Surface impedance of a metal whose boundary scatters electrons diffusely

Student: Before any integral, what is being assumed, and what is Z?

Lecturer: Metal fills z > 0. Fields vary as e^(−iωt) with ω > 0, the electric field is E(z) along x, and the magnetic field is H(z) along y. The surface impedance is Z = E(0)/H(0). Faraday's law gives E′ = iωμ₀H, so

Z = iωμ₀ E₀/E₀′, (1)

where E₀ = E(0) and E₀′ = E′(0). I drop the displacement current as a premise. Ampère's law then reads H′ = −J, and with Faraday's law

E″ = −iωμ₀J for z > 0. (2)

I look for a solution in which E and E′ tend to zero at large z and are integrable over z > 0.

Student: Ohm's law would close this at once. Why not use it?

Lecturer: Because an electron carries momentum gained elsewhere. Take a degenerate free-electron gas with Fermi speed v, relaxation time τ and mean free path l = vτ. Write the change of the distribution as (−∂f₀/∂ε)h. The electron charge is −e. I take the limit ωτ → 0 in the electron response, so the linearised Boltzmann equation is

v_z ∂h/∂z + h/τ = −eE v_x.

With u = v_z/v = cos θ and v_x = v sin θ cos φ it becomes

∂h/∂z + h/(lu) = −eE sin θ cos φ / u.

Student: The boundary condition must come in here. What does "diffuse" say about h?

Lecturer: Electrons leaving the surface have a distribution independent of direction, so h(z = 0, u > 0) = C. No net particle current crosses the surface. The arriving electrons have h proportional to cos φ, whose average over φ is zero, so they contribute no net flux. The departing flux is proportional to C∫₀¹u du and must vanish too. Hence C = 0.

For u > 0 I integrate from the surface, and for u < 0 from infinity, where h vanishes. Both cases give

h(z) = −e (sin θ cos φ/|u|) ∫ E(z′) exp[−|z−z′|/(l|u|)] dz′,

with 0 < z′ < z for u > 0 and z′ > z for u < 0.

Let D be the density of states at the Fermi energy, per volume and for both spins. Then J = −eDv⟨sin θ cos φ h⟩, averaged over directions. The average of cos²φ is 1/2, and the measure in u is du/2. Therefore

J(z) = ∫₀^∞ K(z−z′)E(z′)dz′, (3)
K(z) = (e²Dv/4) ∫₀¹ (1/u − u) e^(−|z|/(lu)) du.

In a uniform static field h = −eEl sin θ cos φ, and the average of sin²θ cos²φ is 1/3, so σ₀ = e²Dvl/3. The prefactor of K is thus 3σ₀/(4l).

Student: Then σ(q) is the Fourier transform of K over the whole line?

Lecturer: Yes, σ(q) = ∫K(z)e^(iqz)dz. The exponential e^(−|z|/(lu)) transforms into 2lu/(1+q²l²u²), so

σ(q) = (3σ₀/2)∫₀¹ (1−u²)/(1+q²l²u²) du = σ₀ g(ql),
g(s) = (3/2)[(1+s²) arctan s − s]/s³. (4)

The integral shows that σ is even in q, positive for real q, and at most σ₀.

Student: So transform (2) and divide. Where is the difficulty?

Lecturer: Equation (2) holds for z > 0, while a Fourier transform needs the whole line. Set E = 0 for z < 0. The integral in (3) still has values there, so define

F(z) = iωμ₀∫₀^∞K(z−z′)E(z′)dz′ for z < 0.

Define also the half-line transforms

E₊(q) = ∫₀^∞E e^(iqz)dz, F₋(q) = ∫₋∞⁰F e^(iqz)dz.

E₊ is analytic for Im q > 0, F₋ for Im q < 0. Both are bounded and continuous up to the real axis, since E and K are integrable and hence F is too.

Two integrations by parts turn E″ into −E₀′ + iqE₀ − q²E₊. The whole-line transform of iωμ₀K∗E is iωμ₀σE₊. Its part from z > 0 is minus the transform of E″, and its part from z < 0 is F₋. Collecting terms,

[q² − iωμ₀σ(q)] E₊(q) = iqE₀ − E₀′ − F₋(q), q real. (5)

Student: One equation with two unknown functions. That looks hopeless.

Lecturer: It is solvable because the two functions are analytic in opposite half-planes. The bracket must be written as a product of an upper and a lower factor. Pick any real p > 0 and put

q² − iωμ₀σ(q) = (q+ip)(q−ip) T(q),
T(q) = [q² − iωμ₀σ(q)]/(q²+p²).

Student: Why introduce p, when it isn't in the problem?

Lecturer: It makes T tend to 1 at large |q| and stay finite at q = 0, so ln T can be integrated along the line. It will cancel.

Student: And the logarithm? If T circles the origin, ln T doesn't return to its starting value.

Lecturer: It cannot circle. For real q the imaginary part of T is −ωμ₀σ/(q²+p²), which is negative. T stays in the lower half-plane, so the principal logarithm is continuous and tends to zero at both ends.

I also need a strip around the axis. The integral of K(z)e^(η|z|) converges for η < 1/l, so σ is analytic and bounded in |Im q| ≤ η. With η < p as well, T is analytic there and T − 1 falls off as 1/q². T has no zero on the axis and tends to 1 at the ends of the strip, so a sufficiently small η leaves the strip free of zeros.

Cauchy's formula on the two edges of the strip now gives ln T = χ₊ + χ₋, with

χ₊(q) = (1/2πi)∫ ln T(k)/(k−q) dk along Im k = −η,
χ₋(q) = −(1/2πi)∫ ln T(k)/(k−q) dk along Im k = +η.

χ₊ is analytic and bounded for Im q ≥ 0, because k stays at least η away from q. Likewise χ₋ is analytic and bounded for Im q ≤ 0. Put T₊ = exp χ₊ and T₋ = exp χ₋. Neither has a zero in its half-plane, and T = T₊T₋.

Student: Then divide (5) by the lower factor?

Lecturer: Exactly that:

(q+ip)T₊E₊ = [iqE₀ − E₀′ − F₋]/[(q−ip)T₋]. (6)

The left side is analytic for Im q > 0. The right side is analytic for Im q < 0, since the zero of q − ip lies at q = ip. They agree on the real axis, so together they form one entire function.

The left side is bounded: one integration by parts gives qE₊ = iE₀ + i∫₀^∞E′e^(iqz)dz, and E′ is integrable. The right side is bounded because its numerator grows no faster than q, and |q−ip| ≥ p in the lower half-plane. By Liouville's theorem the entire function is a constant.

Student: How do you find the constant without knowing the field?

Lecturer: Set q = iy with y → ∞. There yE₊(iy) → E₀ and T₊(iy) → 1, so the constant is iE₀. Hence

E₊(iy) = E₀/[(y+p)T₊(iy)]. (7)

If E₀ were zero, E₊ and the whole field would vanish. So E₀ is nonzero in any nontrivial solution.

Student: I wanted E₀′, not a transform.

Lecturer: The next order in 1/y contains it. E₊(iy) is the integral of E e^(−yz), so two integrations by parts give

E₊(iy) = E₀/y + E₀′/y² + o(1/y²).

The remainder is justified because E″ is proportional to J, which is integrable.

On the other side, move the contour of χ₊ to the real axis, which is allowed since q = iy lies above it. Write 1/(k−iy) = (i/y)/(1+ik/y). The last fraction has modulus at most 1 and tends to 1, so dominated convergence gives

χ₊(iy) = M/y + o(1/y), M = (1/π)∫₀^∞ ln T(k) dk,

where the evenness of T has been used. Expanding (7),

E₊(iy) = E₀/y − (p+M)E₀/y² + o(1/y²).

Comparison yields −E₀′/E₀ = p + M.

Student: Your arbitrary p is still there.

Lecturer: Use ∫₀^∞ ln(1+a²/q²)dq = πa for Re a > 0. Its derivative in a is ∫₀^∞2a/(q²+a²)dq = π, and both sides vanish as a → 0. With a = p,

p = (1/π)∫₀^∞ ln[(q²+p²)/q²] dq.

Adding M cancels the positive factor q²+p² under the logarithm:

−E₀′/E₀ = (1/π)∫₀^∞ ln[1 − iωμ₀σ(q)/q²] dq. (8)

Inserting this in (1) gives the result:

Z = −iπωμ₀ / ∫₀^∞ ln[1 − iωμ₀σ(q)/q²] dq. (9)

The steps from (5) to (9) used that K is even with an exponentially bounded tail, and that Re σ > 0 on the real axis. A frequency-dependent σ(q,ω) with these properties enters (9) in the same way.

Student: That was a lot of complex analysis. Can I check (8) on a case where the field is known?

Lecturer: Replace −iωμ₀σ(q) by (3·4)²/(q²+5²), in dimensionless lengths. It is positive, so q² plus it has no real zero and the same factorisation applies. In real space the equation is

E″(z) = [(3·4)²/(2·5)] ∫₀^∞ e^(−5|z−z′|) E(z′) dz′.

Try E = 2e^(−3z) − e^(−4z). The integral of e^(−5|z−z′|)e^(−κz′) produces a term in e^(−κz) and a boundary term −e^(−5z)/(5−κ). The boundary terms add up to −[2/(5−3) − 1/(5−4)]e^(−5z) = 0. What remains is 2·3²e^(−3z) − 4²e^(−4z), which is E″. Thus E₀ = 1, E₀′ = −2, and −E₀′/E₀ = 2.

Now the logarithm. Since

q² + (3·4)²/(q²+5²) = (q²+3²)(q²+4²)/(q²+5²),

formula (8) gives 3 + 4 − 5 = 2. The two routes agree.

Student: Fine. Does (9) give back the ordinary skin effect when l is short?

Lecturer: Define δ = √(2/(ωμ₀σ₀)) and set q = y/δ. The logarithm becomes ln(1−iβ) with β = 2g(yl/δ)/y². Since

ln(1−iβ) = ½ln(1+β²) − i arctan β

and 0 < β ≤ 2/y², both parts are dominated by their values at β = 2/y², which are integrable. As l/δ → 0, g → 1, and the integral over y tends to π√(−2i) = π(1−i). Hence

Z → −iωμ₀δ/(1−i) = (1−i)/(σ₀δ),

which is the local result.

Student: And at the other end, l/δ → ∞? I'd like to compare with a mirror-like surface, so you owe me that impedance as well.

Lecturer: At a specular surface v_z reverses and h is carried over unchanged. Continue the field evenly to z < 0. A reflected path then becomes a straight path through the doubled metal, and J = K∗E on the whole line. The even field has a jump 2E₀′ in slope at z = 0, so its transform Ê obeys

[q² − iωμ₀σ(q)]Ê(q) = −2E₀′.

Inverting at z = 0 and using (1),

Z_spec = −(2iωμ₀/π)∫₀^∞ dq/[q² − iωμ₀σ(q)]. (10)

For the limit, substitute t = su in (4):

σ(q) = [3πσ₀/(4lq)] G(ql),
G(s) = (2/π)∫₀^s (1−t²/s²)/(1+t²) dt.

G rises with s, since both the upper end and the integrand rise, and it tends to 1. Set q = by with b³ = 3πωμ₀σ₀/(4l). Then iωμ₀σ/q² = iG(bly)/y³. Because (bl)³ = 3πl²/(2δ²), the limit l/δ → ∞ sends G to 1 at each fixed y > 0.

Student: May you take that limit under the integral?

Lecturer: In (9), G ≤ 1, so the two parts of the logarithm are dominated by ½ln(1+1/y⁶) and arctan(1/y³). In (10), the integrand in y has modulus at most 1/y² for y > 1. For y < 1 and bl ≥ 1 it is at most y/G(y), which is bounded because G(y) ≈ 4y/(3π) as y → 0. Dominated convergence covers both.

The integrals follow from ∫₀^∞ y^(a−1)/(1+y⁶)dy = π/[6 sin(πa/6)] for 0 < a < 6. Integrating the logarithm by parts,

A = ∫₀^∞ ln(1−i/y³)dy = 3∫₀^∞(1−iy³)/(1+y⁶)dy = π(1 − i/√3).

For the specular surface,

S = ∫₀^∞ y dy/(y³−i) = ∫₀^∞(y⁴+iy)/(1+y⁶)dy = (π/3)(1 + i/√3).

From (9) and (10), Z = −iπωμ₀/(bA) and Z_spec = −2iωμ₀S/(πb). Thus

Z/Z_spec = π²/(2AS) = π²/[2·(π²/3)·(4/3)] = 9/8.

The phases of A and S cancel in the product, so the ratio is real: resistance and reactance both grow by 9/8 in this limit.

Student: Now give me numbers. Say, a copper coating on a beam screen at 20 K and 1 GHz.

Lecturer: I replace it by a model free-electron metal filling z > 0, with the free-electron mass, an assumed electron density of 8 × 10²² cm⁻³ and an assumed mean free path of 2000 nm at that temperature. The results belong to this model and not to copper.

The Fermi speed v = ħ(3π²n)^(1/3)/m is 1.54 × 10⁶ m/s, and the Fermi energy is 6.77 eV. The ratio of k_BT to it is 2.5 × 10⁻⁴, consistent with the degenerate gas. The relaxation time is τ = l/v = 1.30 ps, so ωτ = 0.0081. The model keeps the ωτ → 0 form of σ(q).

With D = 3n/(mv²), σ₀ = e²Dvl/3 becomes ne²τ/m = 2.92 × 10⁹ S/m. The local skin depth is δ = 294 nm, and l/δ = 6.79.

Student: So neither limit is exactly ours. What do you integrate?

Lecturer: Formula (9) with x = ql and β(x) = 2(l/δ)²g(x)/x². Define

P = ½∫₀^∞ ln(1+β²)dx = 14.9,
Q = ∫₀^∞ arctan β dx = 10.2.

The logarithmic integral is (P−iQ)/l, hence

Z = πωμ₀l (Q − iP)/(P²+Q²).

This gives a surface resistance Re Z = 1.55 mΩ and Im Z = −2.26 mΩ. The negative sign is inductive under the convention e^(−iωt).

Student: And if the same surface were a mirror for electrons?

Lecturer: Formula (10) gives Re Z_spec = 1.31 mΩ. The diffuse boundary therefore raises the model's resistance by a factor 1.18. The local expression 1/(σ₀δ) gives 1.16 mΩ, which is below the diffuse value.

The comparison of (9), (10) and the local expression 1/(σ₀δ) is plotted here against the mean free path, with the electron density held at 8 × 10²² cm⁻³, the frequency at 1 GHz and the ωτ → 0 form of σ(q) kept throughout. For l well below δ the three resistances nearly coincide. Beyond l = δ, which falls at 558 nm, the local value keeps falling while the other two flatten, the diffuse one lying above the specular one.

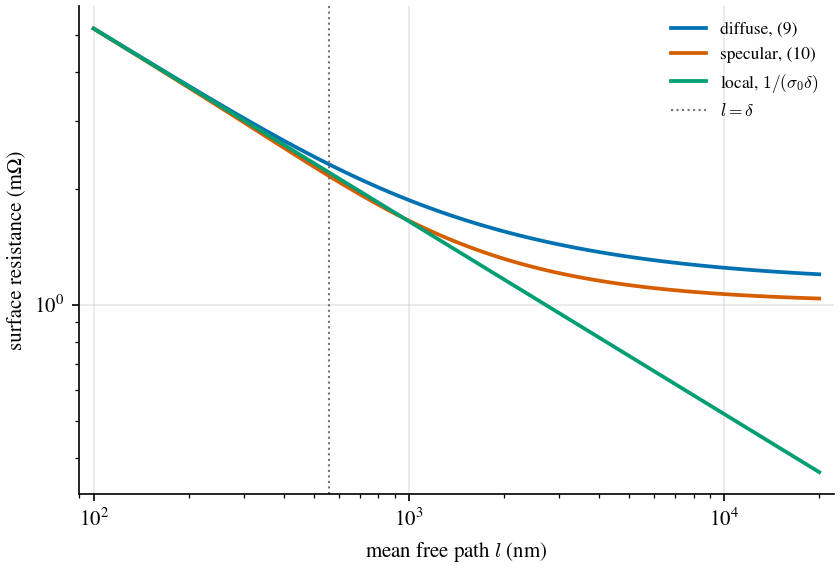

